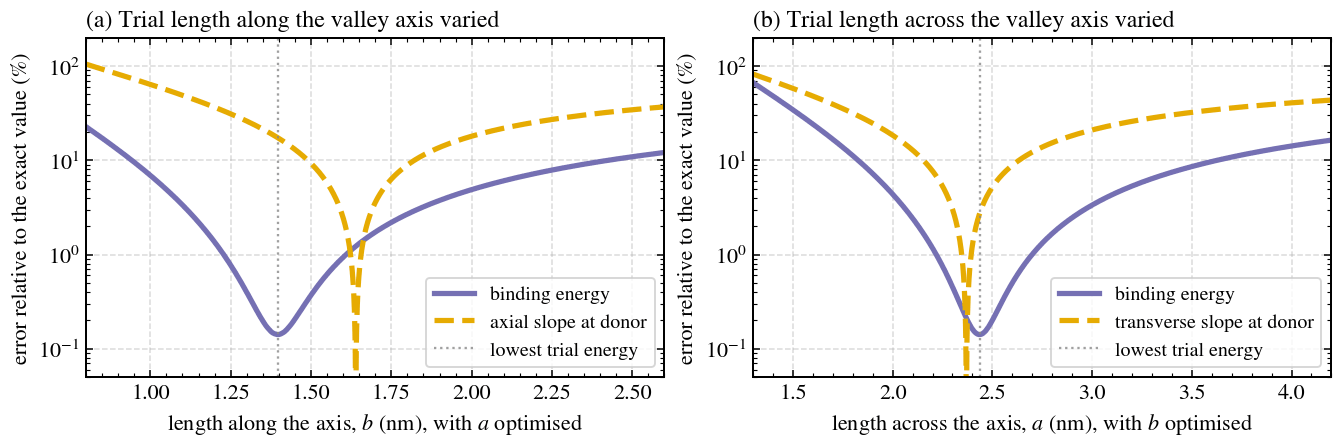

**Problem.** A donor electron in silicon is modelled with one conduction valley and an effective-mass envelope. The trial envelope is $\exp[-\sqrt{(x^2+y^2)/a^2+z^2/b^2}]$, with $z$ along the valley axis. The exact binding energy of this model is 29.65 meV. Use panel (a) to find the exact axial slope at the donor, and the binding energy lost by forcing the trial function to match it.

**Solution.** Along $z$ the trial function falls as $e^{-|z|/b}$, so its relative slope at the donor is $1/b$. The dashed curve plunges where this slope is exact. Read $b$ there and invert it:

$$\kappa\approx0.61\ \mathrm{nm^{-1}}.$$

For the energy, go straight up from the plunge to the solid curve. Subtract that curve's minimum, 0.14%, from your reading and multiply by 29.65 meV. The loss is about 0.3 meV.

**Check.** Now stop halfway between the dotted line and the plunge, at $b\approx1.52$ nm. The slope error is roughly half its value at the dotted line, but the energy loss is only about 0.1 meV, well under half of 0.3 meV. Near the optimum, the slope responds linearly to $b$ and the energy quadratically. A small energy error can therefore hide a large slope error.

The slope belongs to the smooth envelope, not to the true electron density beside the donor atom.